# Self-consistent solute atmosphere of an edge dislocation

## Result

A straight edge dislocation lies along the $z$ axis of an infinite, elastically isotropic crystal. The crystal is a substitutional solution with solute atomic fraction $c$, and solute and host atoms exchange on a conserved lattice. Far from the line the composition is $c_0$ and the stress vanishes. The whole crystal is at one temperature and one diffusion potential.

Conventions:

- Tensile stress is positive, and $\sigma_{kk}=\sigma_{xx}+\sigma_{yy}+\sigma_{zz}$.
- The displacement $u_x$ grows by $b>0$ when the polar angle $\theta$ runs from $0$ to $2\pi$. The side $y>0$ is then compressed.
- $\eta$ is the linear stress-free strain per unit change of $c$.
- $f(c)$ is the stress-free Helmholtz energy per unit reference volume, and $\chi=1/f''(c_0)>0$.
- $G$, $E$ and $\nu$ are the shear modulus, Young's modulus and Poisson's ratio at fixed composition, with $E=2G(1+\nu)$ and $-1<\nu<1/2$.

Define the coupling number and the open-system Poisson ratio

$$q=\chi\eta^2E,\qquad \nu^*=\frac{\nu-q}{1+q}.$$

To first order in $\delta c=c-c_0$, the atmosphere, with its own stress included, is

$$\delta c=\chi\eta\,\sigma_{kk}=-\frac{\chi\eta Gb}{\pi}\,\frac{1+\nu^*}{1-\nu^*}\,\frac{\sin\theta}{r}.$$

The excess grand potential per unit length between radii $r_0$ and $R$ is

$$W=\Lambda\ln\frac{R}{r_0},\qquad \Lambda=\frac{Gb^2}{4\pi(1-\nu^*)}.$$

For $\eta\neq0$ one has $\nu^*<\nu$, so $\Lambda$ lies below its fixed-composition value $\Lambda_0=Gb^2/[4\pi(1-\nu)]$. A screw dislocation has no atmosphere in this model, and its prefactor stays $Gb^2/(4\pi)$.

The premises are small strains, constant $\eta$, moduli independent of composition, no composition-gradient energy, and a linearised relation between composition and diffusion potential.

## Proof

**Composition and stress.** At fixed total strain, adding solute changes the elastic energy density at the rate $-\eta\sigma_{kk}$, because the stress-free strain grows by $\eta$ along each axis. Uniform diffusion potential therefore requires

$$f'(c)-\eta\sigma_{kk}=f'(c_0).$$

Expansion to first order gives $\delta c/\chi=\eta\sigma_{kk}$, which is the first equality of the result.

**Open-system constants.** The total strain is the sum of elastic and compositional parts:

$$\varepsilon_{ij}=\frac{1+\nu}{E}\sigma_{ij}-\frac{\nu}{E}\sigma_{kk}\delta_{ij}+\eta\,\delta c\,\delta_{ij}.$$

Substituting $\delta c=\chi\eta\sigma_{kk}$ leaves an isotropic Hooke's law with constants $E^*$ and $\nu^*$ that satisfy

$$\frac{1+\nu^*}{E^*}=\frac{1+\nu}{E},\qquad \frac{\nu^*}{E^*}=\frac{\nu}{E}-\chi\eta^2.$$

The first equation says $G^*=G$. Together they give $E^*=E/(1+q)$ and the stated $\nu^*$. Moreover,

$$\nu-\nu^*=\frac{q(1+\nu)}{1+q},$$

which is positive for $q>0$.

**Dislocation field.** The total strain derives from a displacement and obeys this Hooke's law. The Volterra solution for an edge dislocation therefore holds with $\nu^*$ in place of $\nu$. With $D=Gb/[2\pi(1-\nu^*)]$ its in-plane stresses are

$$\sigma_{rr}=\sigma_{\theta\theta}=-\frac{D\sin\theta}{r},\qquad \sigma_{r\theta}=\frac{D\cos\theta}{r}.$$

The total strain $\varepsilon_{zz}$ vanishes, so $\sigma_{zz}=\nu^*(\sigma_{rr}+\sigma_{\theta\theta})$. Hence

$$\sigma_{kk}=-\frac{2D(1+\nu^*)\sin\theta}{r}=-\frac{Gb}{\pi}\,\frac{1+\nu^*}{1-\nu^*}\,\frac{\sin\theta}{r}.$$

Multiplication by $\chi\eta$ gives the stated atmosphere.

**The atmosphere's own stress.** Since $1+\nu^*=(1+\nu)/(1+q)$ and $1-\nu^*=(1-\nu+2q)/(1+q)$,

$$\frac{1+\nu^*}{1-\nu^*}=\frac{1+\nu}{1-\nu+2q}.$$

Let $\sigma_{kk}^{0}$ be the trace at fixed composition, obtained with $q=0$. Then

$$\sigma_{kk}=s\,\sigma_{kk}^{0},\qquad s=\frac{1-\nu}{1-\nu+2q}.$$

The difference between the two fields is the stress made by the atmosphere:

$$\sigma_{kk}-\sigma_{kk}^{0}=-\frac{2E\eta\,\delta c}{1-\nu}.$$

Because $\eta\,\delta c=\chi\eta^2\sigma_{kk}$ has the sign of $\sigma_{kk}$, the atmosphere opposes the stress that draws it, whatever the sign of $\eta$.

**Energy.** The excess grand potential density is the elastic energy plus $f(c)-f(c_0)-f'(c_0)\delta c$. To second order it is

$$\omega=\tfrac12\sigma_{ij}(\varepsilon_{ij}-\eta\,\delta c\,\delta_{ij})+\frac{\delta c^2}{2\chi}=\tfrac12\sigma_{ij}\varepsilon_{ij},$$

where $\delta c=\chi\eta\sigma_{kk}$ was used. For the dislocation field this becomes

$$\omega=\frac{D^2}{2Gr^2}\left(1-2\nu^*\sin^2\theta\right).$$

The angular integral of $r^2\omega$ is $\pi D^2(1-\nu^*)/G=\Lambda$. The remaining integral of $dr/r$ gives the logarithm.

**Screw dislocation.** Its stress is $\sigma_{\theta z}=Gb/(2\pi r)$, and its trace is zero. Thus $\delta c=0$. Integration of $\sigma_{\theta z}^2/(2G)$ over the angle gives the prefactor $Gb^2/(4\pi)$. $\square$

## Model: magnesium in aluminium wiring metal

A grain of aluminium wiring metal contains magnesium at atomic fraction $c_0=$ 0.02 and temperature 600 K. The calculation treats it as an isotropic model crystal. Its moduli are Voigt averages of the compiled room-temperature constants $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa (listed by Blaschke), and the model retains them at the working temperature:

$$G=\frac{C_{11}-C_{12}}{5}+\frac{3}{5}C_{44},\quad \kappa=\frac{C_{11}+2C_{12}}{3},\quad \nu=\frac{3\kappa-2G}{2(3\kappa+G)}.$$

These give $G=$ 26.3 GPa, $\nu=$ 0.345 and $E=$ 70.7 GPa.

The assumed Burgers vector length is 0.29 nm, and the assumed misfit is $\eta=$ 0.12. In the fcc lattice with cube edge $a$, the shortest lattice translation is $b=a/\sqrt2$ and there are four sites per $a^3$. The site density is therefore $N=\sqrt2/b^3$.

The solution is assumed ideal, so its mixing free energy per volume is $Nk_BT[c\ln c+(1-c)\ln(1-c)]$. Any term of $f$ linear in $c$ leaves $f''$ unchanged. Two differentiations give

$$\chi=\frac{c_0(1-c_0)}{Nk_BT}.$$

The coupling number is $q=$ 0.0415, and $\nu^*=$ 0.291. The factor by which the own stress reduces the atmosphere is $s=$ 0.888.

The energy is counted between $r_0=$ 10 nm and $R=$ 200 nm. At $r_0$ the atmosphere is richest at $\theta=-\pi/2$, on the dilated side, where $\delta c=$ 0.216 atomic percent. The prefactor is $\Lambda=$ 1.55 eV/nm, against $\Lambda_0=$ 1.67 eV/nm at fixed composition. The annulus energy $W$ is 4.64 eV/nm.

The linearisation can be checked from the next term of $f'(c)$. Relative to the linear term, its magnitude is

$$\frac{|1-2c_0|\,|\delta c|}{2c_0(1-c_0)}.$$

At $r_0$ in the reference case this is 5.30 percent. It is smaller in each changed case below.

## The question of response

*How do the atmosphere at $r_0$ and the energy prefactor respond when one condition is changed?* Six changes are made separately from the reference case:

1. The temperature rises to 700 K at the same $c_0$.
2. The far composition rises to $c_0=$ 0.04.
3. The misfit becomes $\eta=$ −0.06, an assumed value for another model solute.
4. All moduli are multiplied by an assumed factor 0.9 at fixed $\nu$.
5. The edge dislocation is replaced by a screw dislocation of equal $b$.
6. Solute exchange is blocked, and the composition stays uniform at $c_0$.

Parameters not named in a change keep their reference values.

### Prediction by reasoning

Two bounds give the sizes before any changed case is computed. Let $A=|\delta c|$ at $r_0$ and $\theta=-\pi/2$. From the formula with $s$,

$$A=\frac{\chi|\eta|Gb(1+\nu)}{\pi r_0(1-\nu+2q)}.$$

**Bound on the atmosphere.** Multiply $\chi$ by a factor $x$. Since $q$ is proportional to $\chi$,

$$\frac{d\ln A}{d\ln\chi}=\frac{1-\nu}{1-\nu+2q}=s.$$

This slope lies between 0 and 1 and decreases as $\chi$ grows. Integration from the reference value therefore gives

$$1<\frac{A'}A<x^s\quad(x>1),\qquad x<\frac{A'}A<x^s\quad(x<1),$$

where a prime marks the changed case and $s$ is the reference value. A common factor $x$ on the moduli obeys the same bounds, because $G$ and $q$ both scale with it.

**Bound on the energy.** The prefactor can be written as

$$\Lambda=\frac{Gb^2}{8\pi}\left(1+\frac{1+\nu}{1-\nu+2q}\right).$$

At fixed $G$, $b$ and $\nu$ it falls with $q$ and is convex in $q$. It lies above its tangent, so for $q'\neq q$

$$\frac{\Lambda'-\Lambda}{\Lambda}>-\frac{(1+\nu)(q'-q)}{(1+q)(1-\nu+2q)}.$$

**1. Higher temperature.** Mixing entropy makes composition changes more costly, so $\chi$ falls by the factor $x=$ 0.857. The atmosphere weakens by between 12.8 and 14.3 percent. Less solute relaxation is available, so the prefactor rises. The tangent gives a rise of more than 1.04 percent.

**2. More solute.** The factor $c_0(1-c_0)$ grows, and $\chi$ is multiplied by $x=$ 1.96. The atmosphere becomes stronger by a factor below $x^s=$ 1.82, because its own stress grows with it. The prefactor falls by less than 6.96 percent.

**3. Smaller misfit of opposite sign.** The dilated side now loses solute and the compressed side gains it. Halving $|\eta|$ halves the direct drive, while the quartered $q$ weakens the opposing own stress. Thus $A'/A$ lies between $1/2$ and $1/(2s)=$ 0.563. The energy depends on $\eta^2$, so the sign reversal alone does nothing to it. The smaller magnitude raises the prefactor by more than 5.45 percent.

**4. Softer crystal.** Lower moduli reduce the stress that draws the solute. The atmosphere falls by between 8.93 and 10.0 percent. In $\Lambda$ the factor $G$ falls, while the smaller $q$ raises the bracket. The prefactor therefore falls by less than 10.0 percent.

**5. Screw character.** A stress without trace does not draw solute, so the atmosphere vanishes. The prefactor is multiplied by $1-\nu^*$, and its fractional fall equals the reference value of $\nu^*$.

**6. Blocked exchange.** Here $\delta c=0$ by condition, and the crystal responds with $\nu$ instead of $\nu^*$. The prefactor rises by the factor $(1-\nu^*)/(1-\nu)$.

### Calculation

For changes 1 to 4, the new $q$ is inserted into $\nu^*$, and the result formulas are evaluated afresh. The column $\delta c$ refers to $r_0$ and $\theta=-\pi/2$, in atomic percent. The last column is the change of $\Lambda$ from the reference case.

| Case | $q$ | $\delta c$ (at.%) | $\Lambda$ (eV/nm) | change of $\Lambda$ (%) |
|---|---:|---:|---:|---:|
| Reference | 0.0415 | 0.216 | 1.55 | 0 |
| 1. Higher temperature | 0.0356 | 0.188 | 1.56 | 1.05 |
| 2. More solute | 0.0813 | 0.382 | 1.45 | −6.29 |
| 3. Changed misfit | 0.0104 | −0.118 | 1.64 | 5.95 |
| 4. Softer crystal | 0.0374 | 0.197 | 1.40 | −9.34 |
| 5. Screw | not used | 0 | 1.10 | −29.1 |
| 6. Blocked exchange | not used | 0 | 1.67 | 8.18 |

The atmosphere changes are as follows:

- The higher temperature weakens it by 12.9 percent, within the predicted interval.
- The higher solute content multiplies it by 1.77, below both $x$ and $x^s$.
- The changed misfit reverses its sign and multiplies its magnitude by 0.546, which is more than one half.
- The softer crystal weakens it by 8.98 percent, within the predicted interval.

The prefactor changes also have the predicted signs and obey the stated bounds.

## A limit on the response to misfit

The third change reduces the magnitude of the misfit. An increase does not strengthen the atmosphere without limit. At fixed $\chi$, $G$, $b$ and $\nu$,

$$\frac{d\ln A}{d\ln|\eta|}=\frac{1-\nu-2q}{1-\nu+2q}.$$

The atmosphere is strongest at $q=(1-\nu)/2$. For the reference model the turning point is $|\eta|=$ 0.337.

The atmosphere strength $A$ at $r_0=$ 10 nm is plotted against $|\eta|$, with $c_0=$ 0.02, a temperature of 600 K, and the moduli and $b$ of the reference model held fixed. It rises almost in proportion to $|\eta|$ at first, reaches its maximum at the marked turning point, and then falls more gradually than it rose.

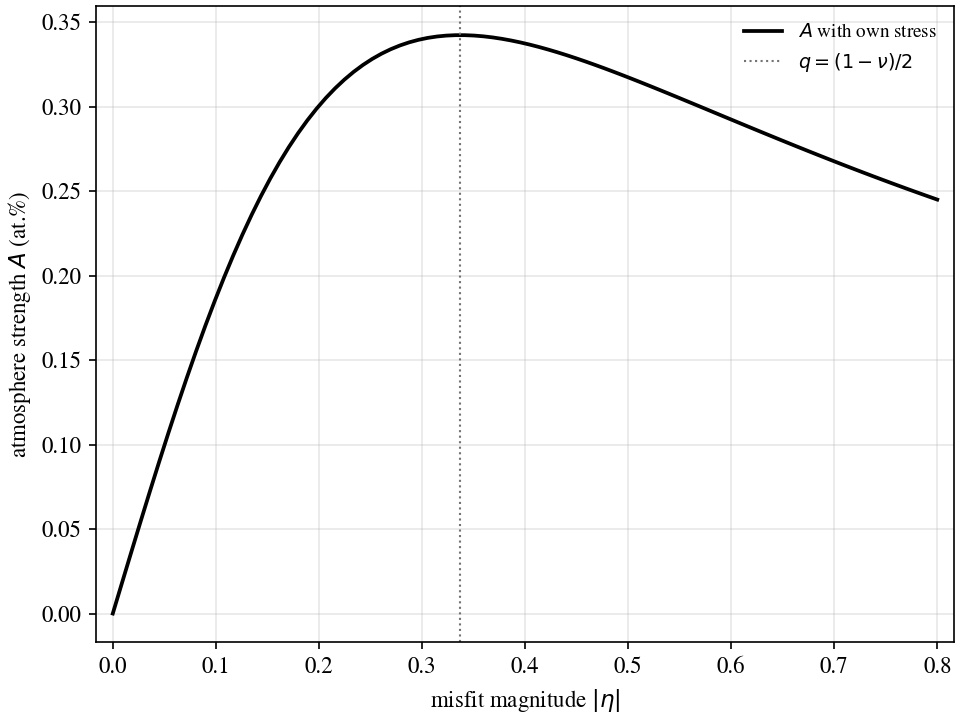

The energy has no such turning point: $\Lambda$ continues to fall as $|\eta|$ grows. Its limit for large $q$ is $Gb^2/(8\pi)$, half the screw prefactor for equal $b$. These statements concern the linear equations under the premises listed with the result.